# Ground-state bounds from uncertainty inequalities

## 1. Premises and statement

**Conventions.** Nonrelativistic quantum mechanics without spin, SI units, $e>0$, $\mathbf p=-i\hbar\nabla$. The norm is $\|\psi\|^2=\int|\psi|^2$, summed over components for a vector, and states have $\|\psi\|=1$. The mean squared momentum is defined with one derivative, $\langle p^2\rangle=\hbar^2\|\nabla\psi\|^2$. The symbol $E=\langle H\rangle$ denotes the mean energy of a state, which need not be an eigenstate.

**Oscillator.** In one dimension, with mass $m$ and angular frequency $\omega>0$,

$$H=\frac{p^2}{2m}+\frac12m\omega^2x^2 .$$

A state is admissible if $\psi$, $\psi'$ and $x\psi$ are square integrable.

**Atom.** An electron of mass $m_e$ and a point nucleus of mass $M$ and charge $Ze>0$ interact through the Coulomb potential. Let $\mathbf r$ be the position of the electron relative to the nucleus, $\mathbf p$ its conjugate momentum and $\mathbf P$ the total momentum. Then

$$\mathbf p_e=\frac{m_e}{m_e+M}\mathbf P+\mathbf p,\qquad \mathbf p_N=\frac{M}{m_e+M}\mathbf P-\mathbf p .$$

The cross terms cancel in the kinetic energy:

$$\frac{p_e^2}{2m_e}+\frac{p_N^2}{2M}=\frac{P^2}{2(m_e+M)}+\frac{p^2}{2\mu},\qquad \mu=\frac{m_eM}{m_e+M}.$$

Removing the centre-of-mass term leaves the internal Hamiltonian

$$H=\frac{p^2}{2\mu}-\frac gr,\qquad g=\frac{Ze^2}{4\pi\varepsilon_0}.\tag{1}$$

A state is admissible if $\psi$ and $\nabla\psi$ are square integrable. With $a_0$ the Bohr radius for the mass $m_e$, define

$$a_\mu=\frac{4\pi\varepsilon_0\hbar^2}{\mu e^2}=\frac{m_e}{\mu}a_0,\qquad \kappa_0=\frac{\mu g}{\hbar^2}=\frac Z{a_\mu},\qquad E_1=-\frac{\hbar^2\kappa_0^2}{2\mu}.\tag{2}$$

**Result A.** Every admissible oscillator state obeys

$$\langle x^2\rangle\langle p^2\rangle\ge\frac{\hbar^2}4,\qquad E\ge\frac{\hbar\omega}2 .$$

The energy bound is attained by $\psi\propto e^{-m\omega x^2/2\hbar}$ and by no other state.

**Result B.** Every admissible state of the atom obeys

$$\langle p^2\rangle\ge\hbar^2\left\langle\frac1r\right\rangle^2,\qquad E\ge E_1=-\frac{Z^2\mu e^4}{2(4\pi\varepsilon_0)^2\hbar^2}.$$

The energy bound is attained by $\psi\propto e^{-Zr/a_\mu}$, for which $\langle1/r\rangle=Z/a_\mu$, and by no other state.

**Form with variances.** Put $\bar x=\langle x\rangle$ and $\bar p=\langle p\rangle$. The state $e^{-i\bar px/\hbar}\psi(x+\bar x)$ is admissible, and its second moments are the variances of $\psi$. Applied to it, the first inequality of A becomes Kennard's relation $\Delta x\,\Delta p\ge\hbar/2$. In three dimensions the same phase factor removes the mean momentum and leaves $\langle1/r\rangle$ unchanged. The first inequality of B thus becomes $\Delta p\ge\hbar\langle1/r\rangle$, where $(\Delta p)^2$ is the sum of the three momentum variances.

**Closure step.** Call a smooth function of compact support a test function. By the density theorem for Sobolev spaces, each admissible $\psi$ is a limit of test functions $\psi_k$, with $\psi_k\to\psi$ and $\nabla\psi_k\to\nabla\psi$ in norm. For the oscillator one can also arrange $x\psi_k\to x\psi$.

The singularity of $1/r$ needs one more argument. Suppose that, for some $\kappa>0$, all test functions obey

$$2\kappa\,\|r^{-1/2}\psi\|^2\le\|\nabla\psi\|^2+\kappa^2\|\psi\|^2 .\tag{3}$$

Apply (3) to the differences $\psi_k-\psi_{k'}$: the functions $r^{-1/2}\psi_k$ form a Cauchy sequence. A subsequence of $\psi_k$ converges to $\psi$ almost everywhere, so the limit is $r^{-1/2}\psi$. Hence $\langle1/r\rangle$ is finite for each admissible state and is the limit of its values on the $\psi_k$. Each route below proves (3) by its own means.

## 2. Route I: a commutator and a non-negative norm

### The basic identity

Let $\mathbf F(\mathbf r)$ be a real, smooth vector field and $\psi$ a test function. Since $(p_j-iF_j)\psi=-i(\hbar\partial_j+F_j)\psi$, expand

$$|\hbar\nabla\psi+\mathbf F\psi|^2=\hbar^2|\nabla\psi|^2+F^2|\psi|^2+\hbar\,\mathbf F\cdot\nabla|\psi|^2 .\tag{4}$$

The last term uses $2\,\mathrm{Re}(\psi^*\nabla\psi)=\nabla|\psi|^2$. Integrate over space, and integrate that term by parts:

$$0\le\sum_j\|(p_j-iF_j)\psi\|^2=\langle p^2\rangle+\langle F^2\rangle-\hbar\langle\nabla\cdot\mathbf F\rangle .\tag{5}$$

The divergence is the commutator term in

$$(p_j+iF_j)(p_j-iF_j)=p_j^2+F_j^2-i[p_j,F_j],\qquad [p_j,F_j]=-i\hbar\,\partial_jF_j .$$

Each choice of $\mathbf F$ gives a lower bound on $\langle p^2\rangle$ in terms of position averages. The aim is to choose $\mathbf F$ so that these averages are the ones in the potential energy.

### Oscillator

Take $F=\lambda x$ with real $\lambda$. Then

$$\|(p-i\lambda x)\psi\|^2=\langle p^2\rangle+\lambda^2\langle x^2\rangle-\hbar\lambda\ge0 .\tag{6}$$

Each term is continuous under the limits of the closure step, so (6) holds for all admissible states. Write $s=\langle x^2\rangle$, which is positive. The quadratic in $\lambda$ is smallest at $\lambda=\hbar/2s$, where it gives

$$\langle p^2\rangle\ge\frac{\hbar^2}{4s}.$$

This is the first inequality of A. Insert it in the energy and complete the square:

$$E\ge\frac{\hbar^2}{8ms}+\frac{m\omega^2s}2=\frac{\hbar\omega}2+\frac{m\omega^2}{2s}\left(s-\frac{\hbar}{2m\omega}\right)^2\ge\frac{\hbar\omega}2 .$$

**Equality.** Both steps must be equalities. The second requires $s=\hbar/2m\omega$, hence $\lambda=m\omega$. The first then requires the norm in (6) to vanish:

$$\hbar\psi'+m\omega x\psi=0,\qquad \psi=\left(\frac{m\omega}{\pi\hbar}\right)^{1/4}e^{-m\omega x^2/2\hbar}.$$

The solution is unique up to a phase and has the required value of $s$. This proves A.

### The Coulomb problem needs another field

In three dimensions $\mathbf F=\lambda\mathbf r$ has divergence $3\lambda$. The same minimisation gives $\langle p^2\rangle\ge9\hbar^2/4\langle r^2\rangle$, so

$$E\ge\frac{9\hbar^2}{8\mu\langle r^2\rangle}-g\left\langle\frac1r\right\rangle .$$

The right side has no lower bound. Take a state with half its probability inside $r<\epsilon$ and half outside $r>L$. Then $\langle r^2\rangle\ge L^2/2$ and $\langle1/r\rangle\ge1/2\epsilon$. The right side is at most $9\hbar^2/4\mu L^2-g/2\epsilon$, which tends to $-\infty$ as $\epsilon\to0$ at fixed $L$. The inequality is true, but it yields no bound independent of the state. What is needed is a bound on $\langle p^2\rangle$ through $\langle1/r\rangle$ itself.

### Atom

Take $F_j=\lambda x_j/r$. For $r>0$,

$$F^2=\lambda^2,\qquad \nabla\cdot\mathbf F=\lambda\sum_j\left(\frac1r-\frac{x_j^2}{r^3}\right)=\frac{2\lambda}r .$$

This field is discontinuous at the origin, so integrate (4) over $r>\epsilon$. The integration by parts leaves a surface term of magnitude at most $4\pi\epsilon^2\hbar|\lambda|\max|\psi|^2$. It vanishes as $\epsilon\to0$, and $1/r$ is integrable at the origin. For test functions, normalised or not,

$$\sum_j\left\|\left(p_j-i\lambda\frac{x_j}r\right)\psi\right\|^2=\hbar^2\|\nabla\psi\|^2+\lambda^2\|\psi\|^2-2\hbar\lambda\|r^{-1/2}\psi\|^2 .$$

The left side is non-negative, and $\lambda=\hbar\kappa$ gives (3). The closure step now applies to the right side. The left side also converges, because $x_j/r$ is bounded. For every admissible state, therefore,

$$\sum_j\left\|\left(p_j-i\lambda\frac{x_j}r\right)\psi\right\|^2=\langle p^2\rangle+\lambda^2-2\hbar\lambda w\ge0,\qquad w=\left\langle\frac1r\right\rangle .\tag{7}$$

The quadratic in $\lambda$ is smallest at $\lambda=\hbar w$, where it gives

$$\langle p^2\rangle\ge\hbar^2w^2 .\tag{8}$$

This is the first inequality of B. The kinetic energy grows at least quadratically in $w$, while the potential energy is $-gw$. Complete the square, using $g=\hbar^2\kappa_0/\mu$:

$$E\ge\frac{\hbar^2w^2}{2\mu}-gw=E_1+\frac{\hbar^2}{2\mu}(w-\kappa_0)^2\ge E_1 .\tag{9}$$

**Equality.** Equality in (8) means that all three norms in (7) vanish at $\lambda=\hbar w$. Then $\nabla\psi=-w(\mathbf r/r)\psi$, that is $\nabla(e^{wr}\psi)=0$. Up to a phase, $\psi$ belongs to the family

$$\psi_\kappa=\left(\frac{\kappa^3}\pi\right)^{1/2}e^{-\kappa r},\qquad\kappa>0 .$$

Conversely, each member has

$$\left\langle\frac1r\right\rangle=4\kappa^3\int_0^\infty re^{-2\kappa r}\,dr=\kappa,\qquad\langle p^2\rangle=\hbar^2\kappa^2,$$

and so saturates (8). The last step of (9) selects $\kappa=\kappa_0=Z/a_\mu$. This proves B.

**The bound is the ground-state energy.** From $\nabla^2e^{-\kappa r}=(\kappa^2-2\kappa/r)e^{-\kappa r}$ one finds $H\psi_{\kappa_0}=E_1\psi_{\kappa_0}$. Any eigenvalue is the mean energy of its eigenfunction, so none lies below $E_1$. The uniqueness of the minimiser makes this level non-degenerate.

## 3. Route II: expansion in orthogonal polynomials

Nothing from Section 2 is used. The method is to diagonalise two quadratic forms at once and read off the smallest ratio between them.

### Lemma

Let $W(\phi,\psi)$ be an inner product and $Q(\phi,\psi)$ a non-negative Hermitian form on one space of functions, both antilinear in the first argument. Write $W(\psi)=W(\psi,\psi)$ and $Q(\psi)=Q(\psi,\psi)$. Suppose the space contains functions $f_\nu$ with two properties:

1. They are orthonormal and complete with respect to $W$.
2. $Q(f_\nu,\psi)=q_\nu W(f_\nu,\psi)$ for every $\psi$ in the space, with a smallest value $q_0>0$ that belongs to a single function $f_0$.

Put $c_\nu=W(f_\nu,\psi)$. Then

$$Q(\psi)\ge\sum_\nu q_\nu|c_\nu|^2\ge q_0W(\psi),\tag{10}$$

and $Q(\psi)=q_0W(\psi)$ if and only if $\psi$ is a multiple of $f_0$.

**Proof.** Let $\chi=\sum c_\nu f_\nu$, summed over a finite set of indices. By property 2 and orthonormality, $Q(\chi,\psi)$ and $Q(\chi)$ both equal the finite sum $\sum q_\nu|c_\nu|^2$. Hence

$$0\le Q(\psi-\chi)=Q(\psi)-\sum q_\nu|c_\nu|^2 .$$

Enlarging the set gives the first inequality of (10), which is Bessel's inequality for $Q$. Completeness gives Parseval's identity $\sum_\nu|c_\nu|^2=W(\psi)$, and with $q_\nu\ge q_0$ the second inequality follows.

If $Q(\psi)=q_0W(\psi)$, then $\sum_\nu(q_\nu-q_0)|c_\nu|^2\le0$. All coefficients except $c_0$ vanish, and $\psi=c_0f_0$ by completeness. The converse is property 2 with $\psi=f_0$.

### Oscillator: Hermite functions

Choose any length $b>0$ and set

$$W(\phi,\psi)=\int\phi^*\psi\,dx,\qquad Q(\phi,\psi)=\int\left(b^2\phi'^*\psi'+\frac{x^2}{b^2}\phi^*\psi\right)dx .$$

With $\xi=x/b$ and the Hermite polynomials $H_n$, define

$$f_n=\frac{H_n(\xi)\,e^{-\xi^2/2}}{(2^nn!\sqrt\pi\,b)^{1/2}},\qquad n=0,1,2,\dots$$

The Hermite polynomials are orthogonal and complete for the weight $e^{-\xi^2}$, with squared norm $2^nn!\sqrt\pi$. This is property 1. Hermite's equation $H_n''-2\xi H_n'+2nH_n=0$ gives

$$-\frac{d^2f_n}{d\xi^2}+\xi^2f_n=(2n+1)f_n .$$

Multiply by an admissible $\psi$ and integrate by parts. The boundary terms vanish through the Gaussian decay of $f_n$, which leaves property 2 with $q_n=2n+1$. For a normalised state the lemma reads

$$\frac{b^2\langle p^2\rangle}{\hbar^2}+\frac{\langle x^2\rangle}{b^2}\ge\sum_n(2n+1)|c_n|^2\ge1 .\tag{11}$$

The outer inequality holds for every $b$ and every admissible state, so $b$ may be chosen after the state.

- With $b^2=\hbar\sqrt{\langle x^2\rangle/\langle p^2\rangle}$ the left side is $2\sqrt{\langle x^2\rangle\langle p^2\rangle}/\hbar$. Hence $\langle x^2\rangle\langle p^2\rangle\ge\hbar^2/4$.
- With $b^2=\hbar/m\omega$ the left side is $2E/\hbar\omega$. Hence $E\ge\hbar\omega/2$, and the equality case is $f_0\propto e^{-m\omega x^2/2\hbar}$.

This proves A.

### Atom: Laguerre functions

Choose any inverse length $\kappa>0$. Put the Coulomb factor into the inner product:

$$W(\phi,\psi)=\int\frac{\phi^*\psi}r\,d^3r,\qquad Q(\phi,\psi)=\int\left(\nabla\phi^*\cdot\nabla\psi+\kappa^2\phi^*\psi\right)d^3r .$$

**Finding the functions.** Property 2 calls for solutions of

$$(-\nabla^2+\kappa^2)f=\frac qr\,f .\tag{12}$$

Here $\kappa$ is fixed and the strength $q$ is the eigenvalue. Separate $f=R\,Y_{\ell m_\ell}$, with spherical harmonics normalised on the unit sphere, and put $\rho=2\kappa r$. With primes for $d/d\rho$,

$$R''+\frac2\rho R'-\frac{\ell(\ell+1)}{\rho^2}R-\frac R4+\frac{q}{2\kappa\rho}R=0 .$$

The substitution $R=\rho^\ell e^{-\rho/2}v(\rho)$ removes the centrifugal and constant terms:

$$\rho v''+(2\ell+2-\rho)v'+\left(\frac q{2\kappa}-\ell-1\right)v=0 .$$

This is Laguerre's equation with parameter $2\ell+1$. When the last bracket equals an integer $k\ge0$, it is solved by the polynomial $L_k^{2\ell+1}(\rho)$ of degree $k$. Thus

$$q=2\kappa n,\qquad n=k+\ell+1\ge1 .$$

**Property 1.** Use the convention in which

$$\int_0^\infty\rho^{2\ell+1}e^{-\rho}L_k^{2\ell+1}L_{k'}^{2\ell+1}\,d\rho=\frac{(k+2\ell+1)!}{k!}\,\delta_{kk'} .$$

The radial measure in $W$ is $r\,dr=\rho\,d\rho/4\kappa^2$. Together with the factor $\rho^{2\ell}e^{-\rho}$ from two radial functions, it supplies this very weight. The functions

$$f_{k\ell m_\ell}=2\kappa\sqrt{\frac{k!}{(k+2\ell+1)!}}\;\rho^\ell e^{-\rho/2}L_k^{2\ell+1}(\rho)\,Y_{\ell m_\ell}\tag{13}$$

are therefore orthonormal in $W$. The Laguerre polynomials are complete for their weight, and the spherical harmonics are complete on the sphere. So the products (13) are complete in $W$.

**Property 2.** First take the space spanned by the test functions and the functions (13); $W$ is finite on it. Multiply the complex conjugate of (12) by $\psi$ and apply Green's formula on $r>\epsilon$. Each $f$ is bounded, has a bounded gradient and decays exponentially. The inner surface term is thus of order $\epsilon^2$, and there is none at infinity. The limit $\epsilon\to0$ gives $Q(f,\psi)=2\kappa n\,W(f,\psi)$.

**Applying the lemma.** The smallest eigenvalue is $2\kappa$. It requires $k=\ell=0$ and belongs to the single function $f_{000}=\kappa e^{-\kappa r}/\sqrt\pi$. The lemma gives $Q(\psi)\ge2\kappa W(\psi)$ for test functions, which is (3). By the closure step $W$ is finite on all admissible states, and property 2 extends to them by continuity. For each of them,

$$\frac{\langle p^2\rangle}{\hbar^2}+\kappa^2\ge2\kappa\sum_{k\ell m_\ell}n\,|c_{k\ell m_\ell}|^2\ge2\kappa\left\langle\frac1r\right\rangle .\tag{14}$$

Again the scale is free.

- With $\kappa=\langle1/r\rangle$, (14) gives $\langle p^2\rangle\ge\hbar^2\langle1/r\rangle^2$.
- With $\kappa=\kappa_0$, multiply (14) by $\hbar^2/2\mu$ and use $\hbar^2\kappa_0/\mu=g$. This gives $\langle p^2\rangle/2\mu-E_1\ge g\langle1/r\rangle$, that is $E\ge E_1$.

In the second case equality holds for $\psi\propto f_{000}\propto e^{-\kappa_0r}$ and for no other state. Since $W(f_{000})=1$ and $\|f_{000}\|^2=1/\kappa_0$, the normalised state has $\langle1/r\rangle=\kappa_0=Z/a_\mu$. This proves B.

## 4. Hydrogen

Take $Z$ = 1 and the proton mass for $M$. Equations (1) and (2) give the following values.

| Quantity | Value |
|---|---|
| Mass ratio $\mu/m_e$ | 0.999456 |
| Length $a_\mu$ | 52.947 pm |
| $\langle1/r\rangle$ in the ground state | 18.887 nm⁻¹ |
| Bound $E_1$ | −13.5983 eV |
| Ground-state kinetic energy, $-E_1$ | 13.5983 eV |
| Ground-state potential energy, $2E_1$ | −27.1966 eV |

Replacing $\mu$ by $m_e$ gives −13.6057 eV, lower by 7.41 meV. Since $\mu<m_e$, that value is still a lower bound for (1), but no state attains it.

**A state that does not saturate the bound.** The Gaussian $\psi_G=(\pi b^2)^{-3/4}e^{-r^2/2b^2}$ has

$$\langle p^2\rangle=\frac{3\hbar^2}{2b^2},\qquad w=\frac2{\sqrt\pi\,b},\qquad\eta=\frac{\langle p^2\rangle}{\hbar^2w^2}=\frac{3\pi}8 .$$

Its energy $\eta\hbar^2w^2/2\mu-gw$ is smallest at $w=\kappa_0/\eta$, where it equals $E_1/\eta$, or −11.54 eV.

The lower parabola in the figure touches $E_1$ at a single point, $w=\kappa_0$ = 18.9 nm⁻¹. It is the bound $\hbar^2w^2/2\mu-gw$ of (9) for hydrogen, plotted against $w=\langle1/r\rangle$: the exponentials $\psi_\kappa$ lie on it, and no admissible state lies below. The Gaussians lie on the upper parabola, because their kinetic energy at each $w$ is larger by the factor $\eta$, and their minimum, at $w$ = 16.0 nm⁻¹, misses $E_1$ by 2.06 eV.

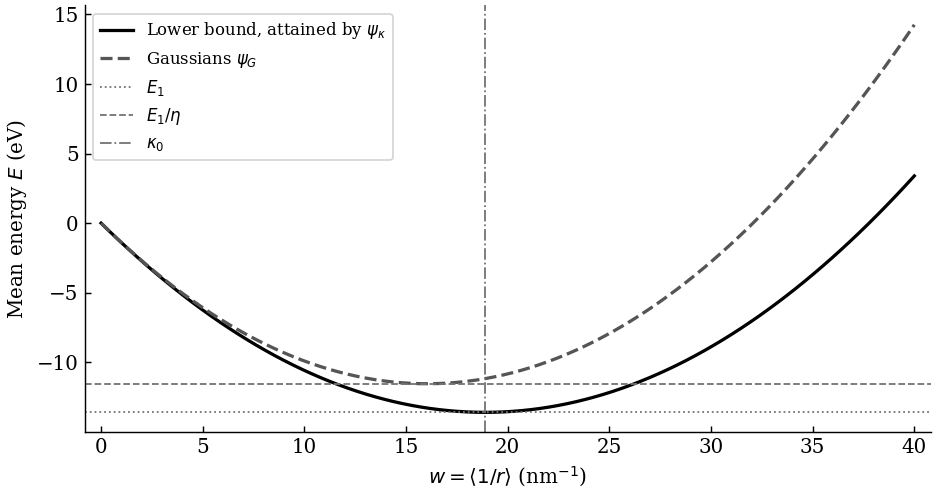

Route I displays the excess as a norm. At $\lambda=\hbar w$ the sum in (7) equals $(\eta-1)\hbar^2w^2$, with $\eta-1$ = 0.178.

Route II displays it as weight on higher functions. Take $\kappa=w$. By spherical symmetry the coefficients with $\ell>0$ vanish, and the others are

$$c_k=2\kappa\sqrt{\frac{4\pi}{k+1}}\int_0^\infty L_k^1(2\kappa r)\,e^{-\kappa r}\psi_G\,r\,dr .$$

The weights $P_k=|c_k|^2/w$ do not depend on $b$, because $\kappa b$ is fixed.

| $k$ | 0 | 1 | 2 | 3 |
|---|---|---|---|---|
| $P_k$ | 0.9617 | 0.0007 | 0.0275 | 0.0089 |

These four add to 0.9988; by Parseval's identity the full sum is 1. Their contribution to $\sum(k+1)P_k$ is 1.081. Dividing (14) by $2\kappa w$ shows that this sum cannot exceed $(1+\eta)/2$ = 1.089.

## 5. What each route assumes

### Common premises

- The Hamiltonians are those of Section 1. For the atom this means two spinless nonrelativistic point particles with a Coulomb attraction, and $E$ is the internal energy.
- States are admissible, and test functions are dense among them. This carries each argument past the singularity at $r=0$.
- No symmetry of the state is assumed, and neither is the existence of a ground state. Both routes construct the minimiser.

The mean energy is linear in the density operator, so the energy bounds also hold for mixtures of admissible states. They persist if the potential is replaced by a larger one: $V\ge-g/r$ implies $E\ge E_1$.

### Route I

It uses the positivity of a norm, the commutator $[p_j,F_j]=-i\hbar\,\partial_jF_j$, and a suitable field $\mathbf F$. It needs no basis, no completeness theorem and no separation of variables.

The field must fit the potential. For a particle of mass $\mu$, and whenever (5) is valid, the pointwise condition

$$V\ge E_0+\frac{F^2-\hbar\nabla\cdot\mathbf F}{2\mu}$$

with a constant $E_0$ implies $E\ge E_0$. The bound is attained if the condition is an equality and $\hbar\nabla\psi+\mathbf F\psi=0$ has an admissible solution. Both requirements are met by $\mathbf F=\hbar\kappa_0\mathbf r/r$ for the atom and, with mass $m$, by $F=m\omega x$ for the oscillator.

Two extensions follow from the short list of premises.

- **Vector potential.** Replace $\mathbf p$ by $\mathbf p+e\mathbf A$ in (1), with $\mathbf A$ real and smooth. Then $\nabla\psi$ becomes $\nabla\psi+ie\mathbf A\psi/\hbar$. The cross term in (4) is unchanged, since $\mathrm{Re}(i\mathbf A|\psi|^2)=0$. So $E\ge E_1$ holds for normalised test functions with any such $\mathbf A$.
- **Dimension.** In $d\ge2$ dimensions the divergence of $\mathbf r/r$ is $(d-1)/r$, and the surface term is of order $\epsilon^{d-1}$. For normalised test functions the same steps give $\langle p^2\rangle\ge(d-1)^2\hbar^2w^2/4$. For the potential $-g/r$ this yields $E\ge4E_1/(d-1)^2$.

### Route II

It uses the rotational symmetry of the forms $Q$ and $W$ for the atom, the Hermite and Laguerre equations, and the completeness of these polynomials and of the spherical harmonics. Completeness is the step that excludes a lower level: without Parseval's identity, a function orthogonal to all the $f_\nu$ could have a smaller ratio $Q/W$.

The completeness needed is that of (13) at one fixed $\kappa$, in the inner product $W$. No completeness of the bound states of $H$ is assumed. Comparing (12) with (1) shows that a function (13) is an eigenfunction of $H$ when $\kappa=\kappa_0/n$, with energy $E_1/n^2$. Different levels thus belong to different values of $\kappa$.

In return for these premises, the route gives bounds on subspaces. For a state of angular momentum $\ell$, every non-zero term in (14) has $n\ge\ell+1$, so

$$\frac{\langle p^2\rangle}{\hbar^2}+\kappa^2\ge2\kappa(\ell+1)\left\langle\frac1r\right\rangle .$$

The choices $\kappa=(\ell+1)\langle1/r\rangle$ and $\kappa=\kappa_0/(\ell+1)$ give, respectively,

$$\langle p^2\rangle\ge(\ell+1)^2\hbar^2\left\langle\frac1r\right\rangle^2,\qquad E\ge\frac{E_1}{(\ell+1)^2}.$$

Both are attained by $\psi\propto r^\ell e^{-\kappa_0r/(\ell+1)}Y_{\ell m_\ell}$, the function (13) with $k=0$. For $\ell=0$ they reduce to the inequalities of Result B.